# Removing the singularities from the second-order Breit term

## Conventions

Two electrons move around a fixed point nucleus of charge $Z$. Energies are in hartree, lengths in bohr, and $\alpha$ is the fine-structure constant. The electron positions are $\mathbf r_1$ and $\mathbf r_2$, and $\mathbf r=\mathbf r_1-\mathbf r_2$. Without an index, $\nabla$ and $\Delta$ act on all electron coordinates.

To keep the integrals finite, we smooth the Coulomb potential over a length $\varepsilon$ that goes to zero at the end:

$$v(x)=\frac1{\sqrt{x^2+\varepsilon^2}},\qquad U=-Zv(r_1)-Zv(r_2),\qquad W=v(r).$$

The Schrödinger Hamiltonian is $H_0=K+V$, with $K=(p_1^2+p_2^2)/2$ and $V=U+W$. Its singlet ground state $\varphi$ is taken to be real and normalized, with an isolated, nondegenerate energy $E_0$. We write $\langle X\rangle=\langle\varphi|X|\varphi\rangle$, $M=H_0-E_0$ and $w=E_0-V$.

The leading relativistic shift of a singlet is $\alpha^2\langle H_A\rangle$, with the Breit–Pauli operator

$$H_A=-\frac{p_1^4+p_2^4}{8}+\frac{\Delta U}{8}-\frac{\Delta W}{8}+H_{oo},\qquad H_{oo}=-\frac12\,p_1^j\left(\frac{\delta^{jk}}{r}+\frac{r^jr^k}{r^3}\right)p_2^k .$$

Repeated Cartesian indices are summed. As $\varepsilon\to0$, the two Laplacian terms become the contact terms $\frac{\pi Z}{2}[\delta(\mathbf r_1)+\delta(\mathbf r_2)]$ and $\pi\delta(\mathbf r)$.

At order $mc^2\alpha^6$, the energy contains the mean of an operator $H^{(6)}$ and the second-order Breit term

$$\langle H_AGH_A\rangle,\qquad G=\sum_{n\ne0}\frac{|n\rangle\langle n|}{E_0-E_n}.$$

The sum includes the continuum. Radiative corrections and couplings to triplet states are left out.

## Problem 1. Which sources diverge?

Call $s=H_A\varphi$ the source. Does $\langle s|G|s\rangle$ converge if $s$ behaves as $\delta(\mathbf x)$, or as $1/x^2$, in the separation $x$ of two particles?

**Solution.** At large relative wave number $k$ the kinetic energy dominates, so $G\to-2\mu/k^2$, where $\mu$ is the reduced mass. With the Fourier transform $\tilde s$, the large-$k$ contribution is

$$-2\mu\int\frac{d^3k}{(2\pi)^3}\frac{|\tilde s|^2}{k^2}=-\frac{\mu}{\pi^2}\int|\tilde s|^2\,dk .$$

A delta function has $\tilde s=1$, and a cutoff at $k\sim1/\varepsilon$ gives a divergence proportional to $1/\varepsilon$. The source $1/x^2$ has $\tilde s=2\pi^2/k$, and the integral converges at large $k$. We must therefore remove the delta functions from the source.

## Problem 2. The transformation

For a Hermitian operator $Q$, define $H_R$ by $H_A=H_R+\{M,Q\}$, where $\{X,Y\}=XY+YX$. Express the second-order term through $H_R$.

**Solution.** Since $M\varphi=0$,

$$H_A\varphi=H_R\varphi+MQ\varphi,\qquad\langle H_A\rangle=\langle H_R\rangle .$$

With the projector $P=|\varphi\rangle\langle\varphi|$, the definition of $G$ gives $GM=MG=-(1-P)$. The two cross terms are then

$$-\langle H_R(1-P)Q\rangle-\langle Q(1-P)H_R\rangle=-\langle\{H_R,Q\}\rangle+2\langle H_R\rangle\langle Q\rangle ,$$

and the term quadratic in $Q$ is $\langle QMGMQ\rangle=-\langle QMQ\rangle$. Hence

$$\boxed{\langle H_AGH_A\rangle=\langle H_RGH_R\rangle-\langle\{H_R,Q\}\rangle+2\langle H_R\rangle\langle Q\rangle-\langle Q(H_0-E_0)Q\rangle}\tag{1}$$

The last three terms are built from ground-state averages and contain no $G$.

For a real function $f$ of the coordinates, the product rule and an integration by parts give

$$M(f\varphi)=-\tfrac12(\Delta f)\varphi-\nabla f\cdot\nabla\varphi,\qquad\langle fMf\rangle=\tfrac12\langle(\nabla f)^2\rangle .\tag{2}$$

## Problem 3. Choosing Q

Find $Q=q_UU+q_WW$ such that $H_R\varphi$ contains no delta functions as $\varepsilon\to0$.

**Solution.** Write the kinetic term of $H_A$ as $-K^2/2+p_1^2p_2^2/4$. From $K\varphi=w\varphi$ and (2),

$$K^2\varphi=w^2\varphi+\tfrac12(\Delta V)\varphi+\nabla V\cdot\nabla\varphi .$$

The product $p_1^2p_2^2$ holds one more delta function. Near $r=0$ its leading part is $\nabla_r^4$, and the Schrödinger equation reduces to $\nabla_r^2\varphi\simeq v\varphi$, so

$$p_1^2p_2^2\varphi\simeq(\nabla_r^2v)\varphi+2\nabla_rv\cdot\nabla_r\varphi+v^2\varphi .$$

Because $\nabla_r^2v=\frac12\Delta W$, the combination $\Pi\varphi=p_1^2p_2^2\varphi-\frac12(\Delta W)\varphi$ is free of it. Collecting terms,

$$H_A\varphi=-\left(\tfrac18\Delta U+\tfrac14\Delta W\right)\varphi-\tfrac12w^2\varphi-\tfrac12\nabla V\cdot\nabla\varphi+\tfrac14\Pi\varphi+H_{oo}\varphi .$$

By (2), $MQ\varphi$ contains $-\frac12(q_U\Delta U+q_W\Delta W)\varphi$. Matching the Laplacians gives

$$Q=\frac U4+\frac W2\;\longrightarrow\;-\frac{Z}{4r_1}-\frac{Z}{4r_2}+\frac1{2r},\tag{3}$$

$$H_R\varphi=-\tfrac12w^2\varphi-\tfrac14\nabla U\cdot\nabla\varphi+\tfrac14\Pi\varphi+H_{oo}\varphi .\tag{4}$$

At separations much larger than $\varepsilon$ and much smaller than $1/Z$ bohr we use Kato's cusp conditions. Averaged over directions, they read $\varphi\simeq\varphi_c(1-Zr_i)$ and $\varphi\simeq\varphi_c(1+r/2)$, where $\varphi_c$ is the value at contact.

At the nucleus, the first two terms of (4) give $-Z^2/2$ and $+Z^2/4$ times $\varphi_c/r_i^2$. Where the electrons meet, the first and last terms each give $-\varphi_c/(2r^2)$, while the $1/r^2$ parts of $\Pi\varphi$ cancel. Thus

$$H_R\varphi\simeq-\frac{Z^2\varphi_c}{4r_i^2}\quad\text{and}\quad H_R\varphi\simeq-\frac{\varphi_c}{r^2}.\tag{5}$$

No term grows faster than an inverse square, so by Problem 1 $\langle H_RGH_R\rangle$ stays finite.

## Problem 4. Where the divergences went

Find the divergent part of (1) in terms of the contact densities $n_N=\langle\delta(\mathbf r_1)\rangle$ and $n_e=\langle\delta(\mathbf r)\rangle$, taken at $\varepsilon\to0$.

**Solution.** The product $2\langle H_R\rangle\langle Q\rangle$ is finite, because $1/x^2$ and $1/x$ are integrable in three dimensions. From (2) and (3),

$$\langle QMQ\rangle=\frac{Z^2}{32}\langle v'(r_1)^2+v'(r_2)^2\rangle+\frac14\langle v'(r)^2\rangle+\frac18\langle\nabla U\cdot\nabla W\rangle .$$

The last term is integrable too. Outside the smoothed core $v'^2\simeq1/x^4$, and (3) and (5) give the singular parts of the anticommutator:

| Encounter | From $-\langle QMQ\rangle$ | From $-\langle\{H_R,Q\}\rangle$ | Density |
|---|---|---|---|
| electron and nucleus | $-Z^2/(32r_i^4)$ | $-Z^3/(8r_i^3)$ | $n_N(1-2Zr_i)$ |
| two electrons | $-1/(4r^4)$ | $+1/r^3$ | $n_e(1+r)$ |

Where all three particles meet, the volume element $\rho^5d\rho$, with $\rho^2=r_1^2+r_2^2$, makes terms of order $\rho^{-4}$ integrable.

The inverse fourth powers give $\int v'^2d^3x=3\pi^2/(4\varepsilon)$. Each inverse cube gives $4\pi\ln(1/\varepsilon)$, including those formed from $1/x^4$ and the slope of the density. Smoothing changes the density in the core by a relative amount of order $\varepsilon$, which affects the finite part.

The inverse cubes have the total coefficient $Z^3(\frac1{16}-\frac18)n_N$ for each electron at the nucleus, and $(1-\frac14)n_e$ for the electron pair. Therefore

$$\langle H_AGH_A\rangle=-\frac{c_1}{\varepsilon}+c_2\ln\frac1\varepsilon+\text{finite},$$

$$c_1=\frac{3\pi^2}{64}\left(Z^2n_N+4n_e\right),\qquad c_2=\pi\left(3n_e-\tfrac12Z^3n_N\right).\tag{6}$$

Both divergences now sit in first-order averages of $1/x^4$ and $1/x^3$ type.

## Problem 5. Cancellation at the nucleus

For one electron in an s state of a central potential $V$, the Foldy–Wouthuysen expansion of the Dirac equation gives

$$H^{(6)}=\frac{p^6}{16}+\frac{(\nabla V)^2}{8}+\frac5{128}[p^2,[p^2,V]]-\frac3{64}\{p^2,\Delta V\}.$$

Show that its divergences cancel those of (1), and evaluate the sum for hydrogen.

**Solution.** For one electron, $W$, $\Pi$ and $H_{oo}$ are absent, $Q=V/4$, and $r$ denotes the distance from the nucleus. Define three integrals that diverge as $\varepsilon\to0$:

$$I_1=\langle(\nabla V)^2\rangle,\qquad I_2=\langle w^3\rangle,\qquad I_3=\int w\varphi\,\nabla V\cdot\nabla\varphi\,d^3r .$$

Inserting $Q=(E_0-w)/4$ and (4) into (1) gives

$$\langle H_AGH_A\rangle=\langle H_RGH_R\rangle-\tfrac12\langle w\rangle\langle H_R\rangle-\frac{I_1}{32}-\frac{I_2}4-\frac{I_3}8 .$$

With $p^2\varphi=2w\varphi$, integration by parts gives

$$\langle p^6\rangle=4I_1+8I_2,\qquad\langle[p^2,[p^2,V]]\rangle=-4I_1,\qquad\langle\{p^2,\Delta V\}\rangle=4I_1-8I_3 ,$$

so that

$$\langle H^{(6)}\rangle=\frac{I_1}{32}+\frac{I_2}2+\frac{3I_3}8 .$$

In the sum $I_1$ cancels, and $(I_2+I_3)/4$ remains. A further integration by parts gives $I_3=\frac14\int w^2\Delta(\varphi^2)\,d^3r=\frac12\int w^2(\nabla\varphi)^2d^3r-I_2$. Hence

$$\langle H_AGH_A\rangle+\langle H^{(6)}\rangle=\langle H_RGH_R\rangle-\tfrac12\langle w\rangle\langle H_R\rangle+\tfrac18\int w^2(\nabla\varphi)^2d^3r .\tag{7}$$

The last integrand grows as $1/r^2$, so every term on the right is finite at $\varepsilon=0$.

For hydrogen, $\varphi=e^{-r}/\sqrt\pi$ and $w=1/r-1/2$. Then $\langle w\rangle=1/2$, $\langle H_R\rangle=-1/8$, and (4) gives

$$(H_R-\langle H_R\rangle)\varphi=\left(\frac1{2r}-\frac1{4r^2}\right)\varphi .$$

By (2), this equals $-M\chi$ with $\chi=-\frac12\varphi\ln r$. The function $\chi$ differs from $GH_R\varphi$ by a multiple of $\varphi$, so

$$\langle H_RGH_R\rangle=\langle\chi|H_R-\langle H_R\rangle|\varphi\rangle=-\tfrac14 .$$

Equation (7) becomes $-\frac14+\frac1{32}+\frac5{32}=-\frac1{16}$. This is the $\alpha^4$ coefficient of the Dirac energy $(\sqrt{1-\alpha^2}-1)/\alpha^2$.

## Problem 6. The singlet ground state of H⁻

Apply the transformation to H⁻, with $Z=1$. Estimate the coefficients in (6) from the model function

$$\psi=\frac{u_a(r_1)u_b(r_2)+u_b(r_1)u_a(r_2)}{\sqrt{2(1+S^2)}},\qquad u_a(x)=\sqrt{\frac{a^3}{\pi}}\,e^{-ax},$$

with the assumed exponents $a$ = 1.04 and $b$ = 0.28 per bohr. Here $S=8(ab)^{3/2}/(a+b)^3$ is the overlap of the two orbitals.

**Solution.** First we check that the ground state is bound, as $G$ requires. At $\varepsilon=0$ the kinetic, nuclear, Coulomb and exchange integrals add up to

$$E_\psi=\frac1{1+S^2}\left[\frac{a^2+b^2}2-(a+b)+\frac{ab(a^2+3ab+b^2)}{(a+b)^3}+S^2\left(ab-\frac{11}{16}(a+b)\right)\right].$$

With $S$ = 0.547 this is −0.5133 hartree, below the threshold $-1/2$ of a hydrogen atom and a free electron. By the variational principle, $E_0$ lies below that threshold too.

Equation (1) therefore applies, with

$$Q\to-\frac1{4r_1}-\frac1{4r_2}+\frac1{2r},$$

and its remaining second-order term $\langle H_RGH_R\rangle$ is finite.

Equation (6) rests on the cusps of the eigenfunction $\varphi$. We use $\psi$ to estimate its two densities, so the following numbers are the model's. Setting $\mathbf r_1=0$ or $\mathbf r_1=\mathbf r_2$ in $\psi^2$ and integrating gives

$$n_N=\frac{a^3+b^3+2S(ab)^{3/2}}{2\pi(1+S^2)},\qquad n_e=\frac{2a^3b^3}{\pi(a+b)^3(1+S^2)} .$$

The values are $n_N$ = 0.162 and $n_e$ = 0.00526 per cubic bohr. In atomic units, (6) then gives:

| Coefficient | Nuclear part | Electron-pair part | Total |
|---|---|---|---|
| $c_1$ | 0.0748 | 0.00974 | 0.0845 |
| $c_2$ | −0.254 | 0.0496 | −0.204 |

Near each $r_i=0$ the singular integrands are those of Problem 5, weighted with $n_N$. The one-electron terms of $H^{(6)}$ therefore cancel the nuclear column, which carries 88 percent of $c_1$ in this model.

The plot compares the logarithm in (6) with a numerical integral of the smoothed singular terms of Problem 4, nuclear and electron-pair together, from which the pole $-c_1/\varepsilon$ has been subtracted. The integral uses $Z=1$ and the densities $n_Ne^{-2Zr_i}$ and $n_e(1+r)e^{-r^2}$, which have the model's contact values and the slopes required by the cusps; their arbitrary tails affect the finite part, so the constant is matched at $\varepsilon$ = 1 × 10⁻⁴ bohr. As $\varepsilon$ decreases, the integral approaches the straight line with $c_2$ = −0.204, showing the logarithmic divergence that remains once the pole is removed.

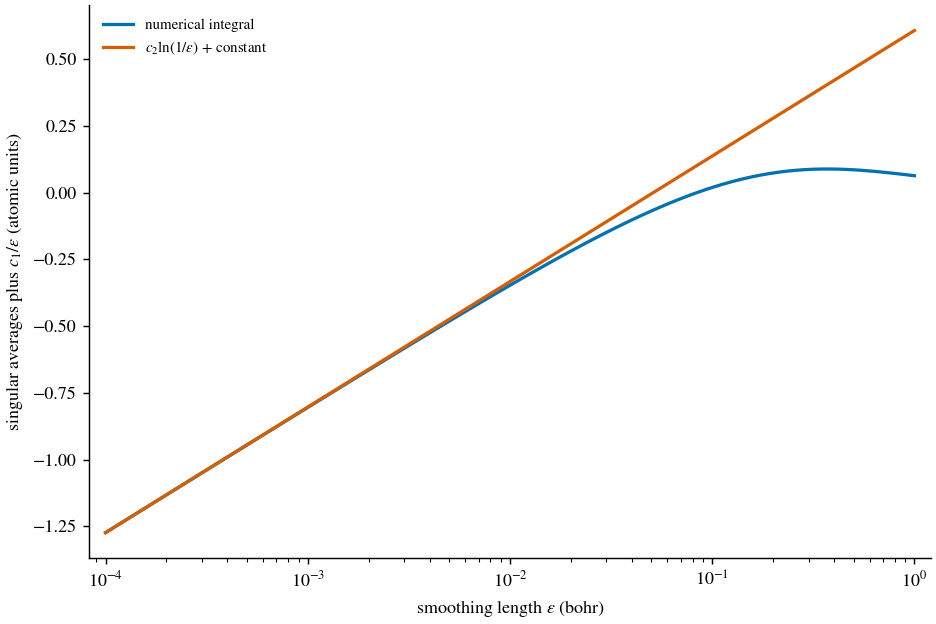

The sum $\langle H_AGH_A\rangle+\langle H^{(6)}\rangle$ for H⁻ is then finite on the condition that the terms of $H^{(6)}$ singular at $r=0$, contact terms included, have the divergent part

$$n_e\left(\frac{3\pi^2}{16\,\varepsilon}-3\pi\ln\frac1\varepsilon\right).$$

In the model, the coefficient of $1/\varepsilon$ in this expression is 0.00974, and that of $\ln(1/\varepsilon)$ is −0.0496. The condition involves ground-state averages and no sum over excited states, because that sum is confined to the finite term $\langle H_RGH_R\rangle$.